\section*{A TMA front in a narrow gap: does dispersion change its speed?}

\subsection*{1. The model and its conventions}

Trimethylaluminium (TMA), diluted in an inert carrier gas, flows in the $+x$ direction between two parallel plates a distance $h$ apart. Both plates react, and side walls are left out, so the reactive wall area per gas volume is $s=2/h$. The model rests on these premises:
\begin{itemize}
\item $c(x,t)$ is the number density of TMA molecules, counted as monomers and averaged over the gap.
\item The mean gas velocity $u$ and the axial dispersion coefficient $D>0$ are constant. Uptake and by-products leave $u$ unchanged.
\item The wall takes up $N_s$ molecules per unit area, instantaneously and irreversibly, and then stops.
\end{itemize}

The wall is therefore saturated behind a front at $x=X(t)$ and bare ahead of it. No TMA survives over bare wall, so $c=0$ for $x>X$. A jump in $c$ would demand an infinite dispersive flux, so $c$ also falls to zero as the front is approached from behind. Far behind the front, $c=c_0$.

Over the saturated wall, conservation of TMA reads
\begin{equation}
\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=D\frac{\partial^2 c}{\partial x^2},\qquad x<X(t).
\label{eq:pde}
\end{equation}
We look for a front of constant speed $v$ and use the coordinate $y=x-vt$, with the front at $y=0$.

\paragraph{Pause and predict.} Dispersion carries molecules down the concentration gradient, towards the front. Will the front move faster than it would with $D=0$? Write down your answer before reading on.

\subsection*{2. A wrong attempt}

\textbf{The argument in this section is wrong, and so is its result.} One of its lines contains the fault. Try to find it.

\begin{quote}
In the moving frame, Eq.~(\ref{eq:pde}) becomes $(u-v)c'=Dc''$. With $c(0)=0$ and $c\to c_0$ far behind, the profile is an exponential layer of length $\delta=D/(u-v)$. Its slope at the front is $-c_0/\delta$.

The front is fed in two ways. The gas overtakes it at the relative speed $u-v$ and brings $(u-v)c_0$. Dispersion adds $Dc_0/\delta$. Together they must saturate fresh wall at the rate $sN_sv$:
\begin{equation}
sN_s v=(u-v)c_0+\frac{Dc_0}{\delta}\qquad\textbf{(wrong)}.
\label{eq:wrongflux}
\end{equation}
Since $D/\delta=u-v$, the right-hand side is $2(u-v)c_0$, and
\begin{equation}
v_{\mathrm{w}}=\frac{2uc_0}{2c_0+sN_s}\qquad\textbf{(wrong)}.
\label{eq:wrongspeed}
\end{equation}
Dispersion therefore speeds up the front, even at long times.
\end{quote}

\subsection*{3. The symptom}

Place one fixed plane far behind the front, where $c=c_0$ and the gradient vanishes, and another ahead of it, where $c=0$. During a time $dt$ the first plane admits $uc_0\,dt$ molecules per unit cross-section. The second passes none.

\paragraph{Pause and predict.} The whole steady pattern moves forward by $v\,dt$. By how much does the TMA stored between the planes increase?

The shape of the layer is unchanged, so its own content is unchanged. What grows is the region behind it, which gains a length $v\,dt$ of gas at density $c_0$ and of saturated wall. The stored amount increases by $(c_0+sN_s)v\,dt$.

Insert the wrong speed and subtract the supply rate from the storage rate:
\begin{equation}
(c_0+sN_s)v_{\mathrm{w}}-uc_0=\frac{uc_0\,sN_s}{2c_0+sN_s}>0.
\label{eq:excess}
\end{equation}
More TMA is stored than enters. The attempt creates molecules, so its speed cannot be right.

There is a second sign of trouble. The coefficient $D$ has cancelled from Eq.~(\ref{eq:wrongspeed}). If that equation held, an arbitrarily weak dispersion would change the speed by the same finite factor as a strong one.

\subsection*{4. The faulty line}

The fault is in Eq.~(\ref{eq:wrongflux}). It adds a convective flux evaluated far behind the front to a dispersive flux evaluated at the front. A flux balance needs both parts at the same place.

\paragraph{Pause and predict.} What is the convective part immediately behind the front?

It is $(u-v)c(0)=0$, because $c(0)=0$. The term $(u-v)c_0$ must be struck out there. The molecules it represents do reach the front, but they cover the last stretch by dispersion and are already contained in the second term. The attempt counts them twice.

\subsection*{5. The mended derivation}

\paragraph{Step 1: the profile.} In the moving frame,
\begin{equation}
(u-v)\frac{dc}{dy}=D\frac{d^2c}{dy^2},\qquad y<0.
\label{eq:ode}
\end{equation}
For $v\neq u$ the general solution is $c=A+B\exp[(u-v)y/D]$. It approaches a constant as $y\to-\infty$ with $B\neq0$ if $v<u$. For $v>u$ the exponential diverges there, and for $v=u$ the solution is a straight line, which cannot join $c_0$ to zero. Hence $v<u$, and the two boundary values give $A=c_0$ and $B=-c_0$:
\begin{equation}
c(y)=c_0\left[1-\exp\!\left(\frac{(u-v)y}{D}\right)\right]\ (y<0),\qquad c=0\ (y\ge0).
\label{eq:profile}
\end{equation}
The depletion length is
\begin{equation}
\delta=\frac{D}{u-v}.
\label{eq:delta}
\end{equation}

\paragraph{Step 2: the flux.} Relative to the moving front, the total flux is
\begin{equation}
j(y)=(u-v)c-D\frac{dc}{dy}.
\label{eq:flux}
\end{equation}

\paragraph{Pause and predict.} Does $j$ change across the depletion layer?

Equation~(\ref{eq:ode}) says $dj/dy=0$, so $j$ is constant for $y<0$. The profile shows how one part hands over to the other. In units of $(u-v)c_0$:

\begin{center}
\begin{tabular}{lccc}
Position & Convective part & Dispersive part & Sum\\
\hline
$y\to-\infty$ & $1$ & $0$ & $1$\\
$y=-\delta$ & $1-e^{-1}$ & $e^{-1}$ & $1$\\
$y\to0^-$ & $0$ & $1$ & $1$
\end{tabular}
\end{center}

\paragraph{Step 3: the speed.} Per unit time and cross-section, the front covers a wall area $sv$, which takes up $sN_sv$ molecules. No TMA leaves on the bare side, so the arriving flux equals the uptake:
\begin{equation}
(u-v)c_0=sN_sv
\quad\Longrightarrow\quad
v=\frac{uc_0}{c_0+sN_s}.
\label{eq:speed}
\end{equation}
This speed contains no $D$. It also satisfies the storage balance of Section 3, since $(c_0+sN_s)v=uc_0$. With $D=0$, the gas carries density $c_0$ right up to the front and the same flux balance holds, so the speed is the same. Dispersion sets the length of the layer and leaves the steady speed alone.

\subsection*{6. What dispersion does during start-up}

Let the dose begin at $t=0$ with TMA-free gas and bare walls, and let the inlet at $x=0$ admit the total flux $uc_0$. Everything admitted is in the gas or on the wall:
\begin{equation}
uc_0t=\int_0^{X}c\,dx+sN_sX.
\label{eq:inventory}
\end{equation}
Define the missing gas content $M(t)=\int_0^X(c_0-c)\,dx$. Then
\begin{equation}
\frac{X}{t}=\frac{uc_0}{c_0+sN_s}+\frac{M(t)}{(c_0+sN_s)t}.
\label{eq:longtime}
\end{equation}

\paragraph{Pause and predict.} What happens to the last term at long times if $M$ remains bounded?

It vanishes as $1/t$, and the mean speed tends to $v$. Now suppose that the gas settles into the steady profile, with $X\gg\delta$. Integrating Eq.~(\ref{eq:profile}) gives $M\to c_0\delta$, so
\begin{equation}
X(t)\to vt+\frac{c_0\delta}{c_0+sN_s}=vt+\frac{v}{u}\,\delta.
\label{eq:shift}
\end{equation}
The intuition that dispersion helps the front forward has a limited truth under this inlet condition: the front gains a fixed distance. It does not gain a lasting increase in speed.

\subsection*{7. The size of the error}

Consider a gap of 100 $\mu$m at 450 K and atmospheric pressure, 101325 Pa. The TMA mole fraction is 0.002, the gas velocity is 100 mm/s and the plates are 50 mm long. Two model parameters are assumed: $D=$ 0.2 cm$^2$/s and $N_s=$ 4 molecules per nm$^2$. The results below belong to this model.

For an ideal gas, $c_0$ is the mole fraction times $p/(k_{\mathrm B}T)$, where $p$ is the total pressure. Divided by the Avogadro constant, the two densities that matter are 0.0542 mol/m$^3$ for $c_0$ and 0.133 mol/m$^3$ for $sN_s$. The wall demand per gas volume exceeds the gas content.

\paragraph{Pause and predict.} Does the wrong speed lead to a dose that is too long or too short?

From Eqs.~(\ref{eq:wrongspeed}) and (\ref{eq:speed}), the relative error is
\begin{equation}
\frac{v_{\mathrm{w}}}{v}-1=\frac{sN_s}{2c_0+sN_s}.
\label{eq:error}
\end{equation}
It is positive, so the predicted dose is too short. The numbers are:

\begin{center}
\begin{tabular}{lc}
Quantity & Value\\
\hline
Correct speed $v$ & 29.0 mm/s\\
Wrong speed $v_{\mathrm{w}}$ & 44.9 mm/s\\
Relative speed error & 55.1 \%\\
Depletion length $\delta$ & 0.282 mm\\
Start-up shift $v\delta/u$ & 0.0815 mm
\end{tabular}
\end{center}

The wrong speed predicts that the plates are covered after $L/v_{\mathrm{w}}=$ 1.11 s, where $L$ is their length. Under the premises of Eq.~(\ref{eq:shift}), the front has then reached 32.3 mm, which is 115 depletion lengths from the inlet. The last 17.7 mm are still bare. Full coverage takes 1.72 s.

The TMA mole fraction is varied in the plot of $v$ and $v_{\mathrm{w}}$, while the gas velocity stays at 100 mm/s, the gap at 100 $\mu$m, the temperature at 450 K, the pressure at 101325 Pa and $N_s$ at 4 molecules per nm$^2$. The wrong speed lies above the correct one throughout, by nearly a factor of two in the most dilute gas. Towards high mole fractions the two curves draw together as both approach $u$.

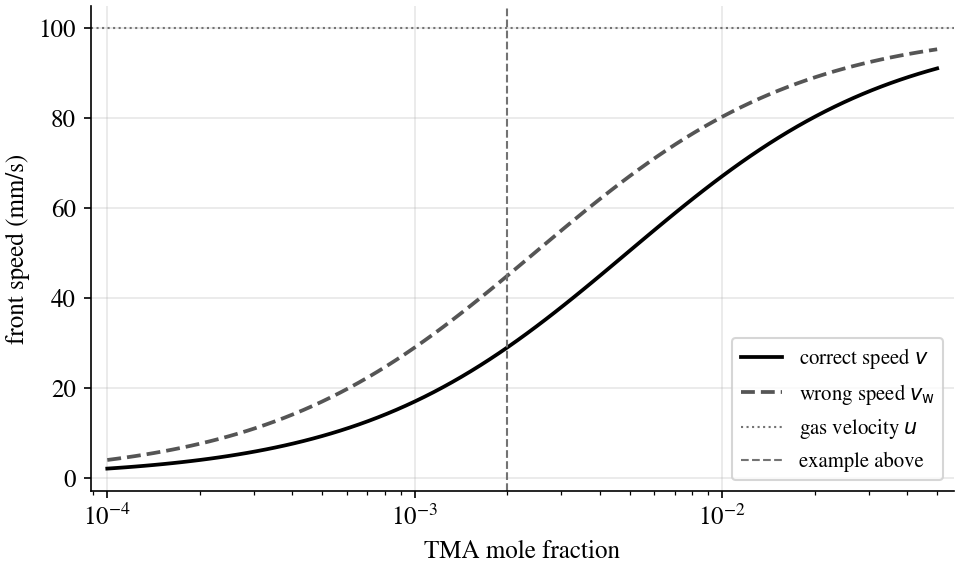

\paragraph{Last prediction.} Double $D$ and keep everything else fixed. What happens to $\delta$, to the start-up shift and to $v$?

The depletion length becomes 0.563 mm and the shift becomes 0.163 mm. The speed remains 29.0 mm/s, because the supply $uc_0$ and the storage per unit advance $c_0+sN_s$ have not changed.